# Critical nucleus size from the slope of switching time against voltage

In an electrochemical metallisation cell with a Cu electrode, an Al₂O₃ layer and a TiN counter electrode, let switching wait for the first stable Cu nucleus on TiN. The slope of the logarithm of the waiting time against overpotential then gives the number of atoms in the critical nucleus:

$$
\frac{d\ln t_{\rm nuc}}{d|\eta|}=-\frac{(N_c+\alpha)\,z e}{kT}.
$$

Two derivations follow. The first multiplies an equilibrium cluster population by an attachment frequency. The second computes a mean first-passage time from elementary frequencies, without cluster populations.

## Conventions

- The deposition reaction on TiN is $\mathrm{Cu}^{z+}+z\,e^-\rightarrow\mathrm{Cu}$. The ion starts in the oxide next to the TiN surface, and the electrons come from TiN.
- The overpotential is $\eta=E-E_{\rm eq}$. At $E_{\rm eq}$ the ion and the electrons are in equilibrium with bulk Cu. Deposition has $\eta<0$, so the formulas use $|\eta|$.
- $e>0$ is the elementary charge, $k$ the Boltzmann constant and $T$ the temperature at the nucleation site.
- $u=ze|\eta|/kT$ is the scaled overpotential.
- $N$ is the number of Cu atoms in the cluster at one nucleation site. $N=0$ is the empty site.
- $\alpha$ is the cathodic transfer coefficient for the complete $z$-electron step, with $0<\alpha<1$.
- $t_{\rm nuc}$ is the mean waiting time for a nucleus at this site.

Lowering the electrode potential by $|\eta|$ raises the energy of each electron by $e|\eta|$. With the ion's energy held fixed, the free energy of the reactants rises by $ze|\eta|$ relative to the deposited atom.

The transition state lies between reactants and product. Relative to the reactants, its free energy falls by $\alpha ze|\eta|$. Relative to the deposited atom, it rises by the remaining part, $(1-\alpha)ze|\eta|$. The attachment frequency $w_N^+$ from size $N$ and the detachment frequency $w_N^-$ from size $N$ are therefore

$$
w_N^+=a_N e^{\alpha u},\qquad w_N^-=b_N e^{-(1-\alpha)u}.
$$

The coefficients $a_N$ and $b_N$ depend on cluster size and temperature, but not on overpotential. The ion concentration beside TiN is held fixed and is contained in $a_N$.

## Derivation 1: equilibrium population and attachment

### Step 1: work of forming a cluster

Transferring $N$ ions into bulk Cu at overpotential $|\eta|$ changes the free energy by $-Nze|\eta|$. A small cluster on TiN differs from $N$ atoms of bulk Cu by an excess free energy $\Phi(N)$, which contains missing bonds and contact with the substrate. The work of formation is

$$
\Delta G(N)=-Nze|\eta|+\Phi(N),\qquad \Phi(0)=0.
$$

Let $\Phi(N)$ be independent of overpotential. The critical nucleus is the size $N_c$ at which $\Delta G(N)$ has its maximum. Since $N$ is an integer, this maximum is found by comparing neighbouring sizes. Define the step work

$$
g_N=\Phi(N)-\Phi(N-1).
$$

The work of formation rises from $N-1$ to $N$ when $g_N>ze|\eta|$, and falls when $g_N<ze|\eta|$. If the steps up to $N_c$ rise and all later ones fall, $N_c$ is the critical size. It stays fixed as long as

$$
g_{N_c+1}<ze|\eta|<g_n\quad\text{for every } n\le N_c,
$$

and the steps beyond $N_c+1$ also fall.

### Step 2: population of the critical nucleus

Let sizes 0 to $N_c$ exchange atoms fast enough to keep a Boltzmann distribution. Let the site also be empty for nearly all of the waiting time, so that $p_0$ is set to 1. Then

$$
p_{N_c}=\exp\left[-\frac{\Delta G(N_c)}{kT}\right]
=e^{-\Phi(N_c)/kT}\,e^{N_c u}.
$$

Each of the $N_c$ atoms contributes one full factor $e^u$, because each has completed its charge transfer.

### Step 3: the attachment that completes nucleation

Let a critical nucleus that gains one more atom grow without returning. The nucleation rate is then the population of critical nuclei times their attachment frequency:

$$
k_{\rm nuc}=p_{N_c}w_{N_c}^+
=a_{N_c}e^{-\Phi(N_c)/kT}e^{(N_c+\alpha)u}.
$$

The additional atom contributes $\alpha$ to the exponent, because its frequency depends on the transition state and not on the completed transfer.

### Step 4: waiting time and slope

A constant rate has the mean waiting time $1/k_{\rm nuc}$. Hence

$$
t_{\rm nuc}=t_0\exp\left[-\frac{(N_c+\alpha)ze|\eta|}{kT}\right],
\qquad
t_0=\frac{e^{\Phi(N_c)/kT}}{a_{N_c}}.
$$

At fixed temperature and fixed critical size, $t_0$ is constant. Differentiating the logarithm gives

$$
\frac{d\ln t_{\rm nuc}}{d|\eta|}=-\frac{(N_c+\alpha)ze}{kT}.
$$

## Derivation 2: mean first-passage time

### Step 1: time to gain one atom

Follow one site whose cluster gains or loses one atom at a time. Let $\tau_n$ be the mean time to reach size $n+1$ for the first time, starting at size $n$.

The cluster stays at size $n$ for a mean time $1/(w_n^++w_n^-)$. With probability $w_n^-/(w_n^++w_n^-)$ it then loses an atom. In that case it must first return to size $n$, which takes $\tau_{n-1}$, and then start again. Thus

$$
\tau_n=\frac{1}{w_n^++w_n^-}
+\frac{w_n^-}{w_n^++w_n^-}\left(\tau_{n-1}+\tau_n\right).
$$

Multiplying by $w_n^++w_n^-$ and collecting $\tau_n$ gives

$$
\tau_n=\frac{1}{w_n^+}+\frac{w_n^-}{w_n^+}\tau_{n-1},
\qquad \tau_0=\frac{1}{w_0^+}.
$$

### Step 2: time to reach a stable size

Count the cluster as nucleated when it first reaches size $M>N_c$. The total time is $t_{\rm nuc}=\tau_0+\tau_1+\dots+\tau_{M-1}$. Repeated use of the recursion gives

$$
t_{\rm nuc}=\sum_{n=0}^{M-1}\sum_{m=0}^{n}
\frac{1}{w_m^+}\prod_{j=m+1}^{n}\frac{w_j^-}{w_j^+},
$$

where an empty product equals 1. For $M=3$ this reads

$$
t_{\rm nuc}=\frac1{w_0^+}+\frac1{w_1^+}+\frac{w_1^-}{w_0^+w_1^+}
+\frac1{w_2^+}+\frac{w_2^-}{w_1^+w_2^+}
+\frac{w_1^-w_2^-}{w_0^+w_1^+w_2^+}.
$$

### Step 3: dependence on overpotential

Each ratio of frequencies carries

$$
\frac{w_j^-}{w_j^+}=\frac{b_j}{a_j}\,e^{-(1-\alpha)u-\alpha u}
=\frac{b_j}{a_j}\,e^{-u}.
$$

A term with indices $m$ and $n$ contains $n-m$ such ratios and one factor $1/w_m^+$. The waiting time therefore has the form

$$
t_{\rm nuc}=\sum_{m\le n}C_{mn}\,e^{-(n-m+\alpha)u},\qquad C_{mn}>0.
$$

Give each term the weight $W_{mn}$, its share of the total time. Differentiation yields

$$
-\frac{d\ln t_{\rm nuc}}{du}=\alpha+\langle n-m\rangle,
\qquad
\langle n-m\rangle=\sum_{m\le n}W_{mn}(n-m).
$$

The slope thus measures a weighted mean number of atoms, plus the transfer coefficient.

### Step 4: the dominant term

Take equal attachment coefficients, $a_N=a$. The terms then differ by products of the ratios $w_j^-/w_j^+$ alone. Let these ratios exceed 1 for $1\le j\le N_c$ and lie below 1 for $j>N_c$. The largest product contains all ratios from 1 to $N_c$ and no others. It belongs to $m=0$ and $n=N_c$.

When this term dominates the sum,

$$
t_{\rm nuc}\simeq\frac{1}{w_0^+}\prod_{j=1}^{N_c}\frac{w_j^-}{w_j^+}
\propto e^{-(N_c+\alpha)u}.
$$

Since $du/d|\eta|=ze/kT$, the slope is again

$$
\frac{d\ln t_{\rm nuc}}{d|\eta|}=-\frac{(N_c+\alpha)ze}{kT}.
$$

The error made by keeping one term has a bound. Let $W$ be the weight of the dominant term. Every other term has $n-m$ between 0 and $M-1$, so

$$
\left|\langle n-m\rangle-N_c\right|\le(1-W)\max(N_c,\,M-1-N_c).
$$

A second differentiation gives

$$
\frac{d^2\ln t_{\rm nuc}}{du^2}
=\left\langle(n-m)^2\right\rangle-\langle n-m\rangle^2\ge0.
$$

Under these premises, the magnitude of the slope cannot increase with overpotential. Data whose slope steepens towards high overpotential contradict at least one premise.

## What each route assumes

Both routes use one fixed temperature, a fixed ion concentration beside TiN, growth by single atoms, and a constant $\alpha$ with complete transfer of $z$ electrons per atom. They differ in the following premises.

| Question | Derivation 1 | Derivation 2 |
|---|---|---|
| What describes the clusters? | Excess free energy $\Phi(N)$ | Attachment and detachment frequencies |
| Are populations in equilibrium? | Yes, up to $N_c$ | Not required |
| What happens beyond $N_c$? | Growth without return | Returns are allowed until size $M$ |
| Where does $N_c$ enter? | Maximum of $\Delta G(N)$ | Dominant term of the time sum |
| What makes the slope constant? | Fixed position of the maximum | The same term dominates throughout |

The two definitions of $N_c$ can be compared through detailed balance. Equilibrium between sizes $N-1$ and $N$ requires $p_{N-1}w_{N-1}^+=p_Nw_N^-$, and hence

$$
\frac{b_N}{a_{N-1}}=e^{g_N/kT}.
$$

For equal attachment coefficients, $w_N^-/w_N^+=e^{g_N/kT-u}$. This ratio exceeds 1 exactly when $g_N>ze|\eta|$. The kinetic and thermodynamic critical sizes then coincide.

## From switching time to atom count

A measurement supplies the cell voltage $V$ and the switching time $t_{\rm sw}$. Two further premises connect them to the result:

1. Nucleation sets the switching time, so $t_{\rm sw}=t_{\rm nuc}$.
2. The other voltage drops in the cell have a fixed sum $V_r$, so $|\eta|=V-V_r$ and $d|\eta|/dV=1$.

Define the dimensionless slope

$$
m=-\frac{kT}{ze}\,\frac{d\ln t_{\rm sw}}{dV}.
$$

The result then reads $m=N_c+\alpha$. Because $N_c$ is an integer and $0<\alpha<1$,

$$
N_c=\lfloor m\rfloor,\qquad \alpha=m-\lfloor m\rfloor.
$$

The integer part counts the atoms and the fractional part is the transfer coefficient. No separate value of $\alpha$ is needed. If $m$ has an uncertainty, the count is fixed when the whole uncertainty interval lies between two neighbouring integers.

## Worked example at 380 K

Consider a model cell with Cu nucleation on TiN from Al₂O₃ at 380 K. The charge number $z$ is assumed to be 1. The following switching times are made-up readings for the exercise.

| Cell voltage (V) | Switching time (s) |
|---|---|
| 0.600 | 0.0200 |
| 0.640 | 9.60 × 10⁻⁴ |
| 0.680 | 4.40 × 10⁻⁵ |
| 0.720 | 2.10 × 10⁻⁶ |

**Slope.** Number the readings from 0 to 3 and let $L_i=\ln(t_i/1\,\mathrm{s})$. For four equally spaced voltages with step $\Delta V$, the least-squares slope is

$$
s=\frac{3(L_3-L_0)+(L_2-L_1)}{10\,\Delta V}.
$$

The readings give a slope of −76.4 per volt.

**Atom count.** The thermal voltage $kT/(ze)$ is 32.7 mV. Multiplication by the magnitude of the slope gives $m$ = 2.50. The integer part is 2, so the critical nucleus of the model contains two atoms. The fractional part gives $\alpha$ = 0.50.

**Voltage per decade.** The result can also be written as the voltage increase that shortens the time tenfold:

$$
\Delta V_{10}=\frac{kT\ln10}{(N_c+\alpha)ze}.
$$

For $N_c=2$ and an assumed $\alpha$ of 0.5, this is 30.2 mV.

### Check of the premises with a complete chain

The first-passage sum shows whether a single critical size can describe this voltage interval. Use the same $\alpha$ and the following assumed parameters:

- step works $g_1$ = 0.72 eV and $g_2$ = 0.68 eV
- step works $g_3=g_4$ = 0.20 eV
- equal attachment coefficients $a$ = 10⁷ s⁻¹
- other voltage drops $V_r$ = 0.20 V
- nucleation complete at $M=5$

The readings then cover overpotentials from 0.400 V to 0.520 V. Throughout this interval $ze|\eta|$ lies above $g_3$ and below both $g_1$ and $g_2$. The critical size therefore stays at two atoms.

At the middle of the interval, derivation 1 gives a waiting time of 0.207 ms. The complete sum of derivation 2 gives 0.207 ms. Its dimensionless slope is 2.4988, compared with 2.5 for a single critical size. The difference is smaller than the bound $2(1-W)$, which equals 0.0038 here.

At the highest voltage, the population of one-atom clusters relative to empty sites is 0.0022. This supports setting $p_0=1$ in the model.

The slope falls in steps as the overpotential rises, and the whole interval of the readings lies on the plateau at $N_c+\alpha$ = 2.5. The curve is the dimensionless slope of the complete sum against $|\eta|$, with the temperature of 380 K, $\alpha$ = 0.5 and the step works above held fixed. The plateau ends on either side where $ze|\eta|$ passes the step works, because the critical size changes there.

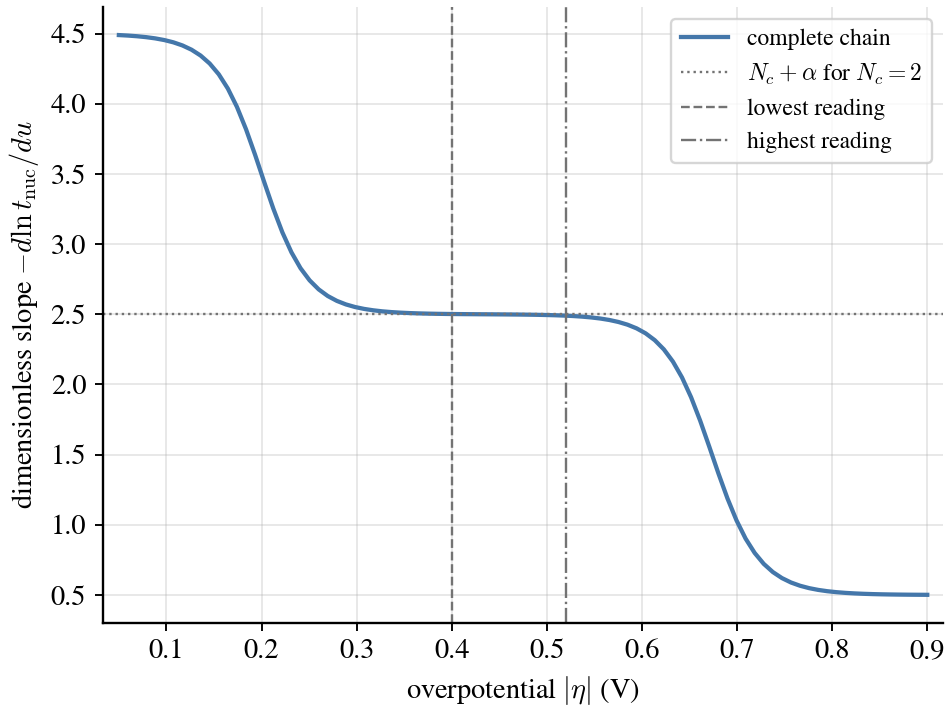

## Errors that change the count

**Wrong temperature.** The formula needs the temperature at the nucleation site. Inserting 300 K for the same readings gives $m$ = 1.98. Its integer part is 1, so the count loses one atom.

**Wrong charge number.** The slope fixes the product $z(N_c+\alpha)$. Inserting $z=2$ for the same readings gives $m$ = 1.25. This would be read as one atom with a different transfer coefficient. The charge number must therefore be known before atoms are counted.

**Rounding in place of the integer part.** A value $m=N_c+\alpha$ with $\alpha>1/2$ rounds up to $N_c+1$. The integer part returns $N_c$ for every $\alpha$ between 0 and 1.

## Problems

**Problem 1.** A fraction $\lambda$ of each voltage increment reaches the TiN interface, so $d|\eta|/dV=\lambda$. Find the atom count for the readings above with an assumed $\lambda$ of 0.8.

*Solution.* The chain rule gives

$$
\frac{d\ln t_{\rm sw}}{dV}=-\lambda\,\frac{(N_c+\alpha)ze}{kT},
\qquad N_c+\alpha=\frac{m}{\lambda}.
$$

The corrected value is 3.13, and its integer part is 3. Ignoring the voltage division would undercount the nucleus by one atom.

**Problem 2.** After nucleation, filament growth adds a time $t_d$ that does not depend on voltage. Find the apparent value of $m$ when $t_{\rm nuc}$ is 3 µs and $t_d$ is 1 µs. Use $N_c=2$ and the assumed $\alpha$ of 0.5.

*Solution.* With $t_{\rm sw}=t_{\rm nuc}+t_d$,

$$
m_{\rm app}=-\frac{d\ln t_{\rm sw}}{du}
=\frac{t_{\rm nuc}}{t_{\rm nuc}+t_d}\,(N_c+\alpha).
$$

This gives 1.88. The integer part is 1 although the critical nucleus has two atoms. The delay must be subtracted from each switching time before the logarithm is taken.

**Problem 3.** Show that a group of $S$ identical, independent sites has the same slope as one site, if each site nucleates at the constant rate $k_{\rm nuc}$.

*Solution.* The probability that one site has not nucleated by time $t$ is $e^{-k_{\rm nuc}t}$. For all $S$ sites it is $e^{-Sk_{\rm nuc}t}$. The mean time to the first nucleus is therefore $1/(Sk_{\rm nuc})$. Its logarithm differs from that of one site by $-\ln S$, which does not depend on overpotential. The slope and the atom count are unchanged.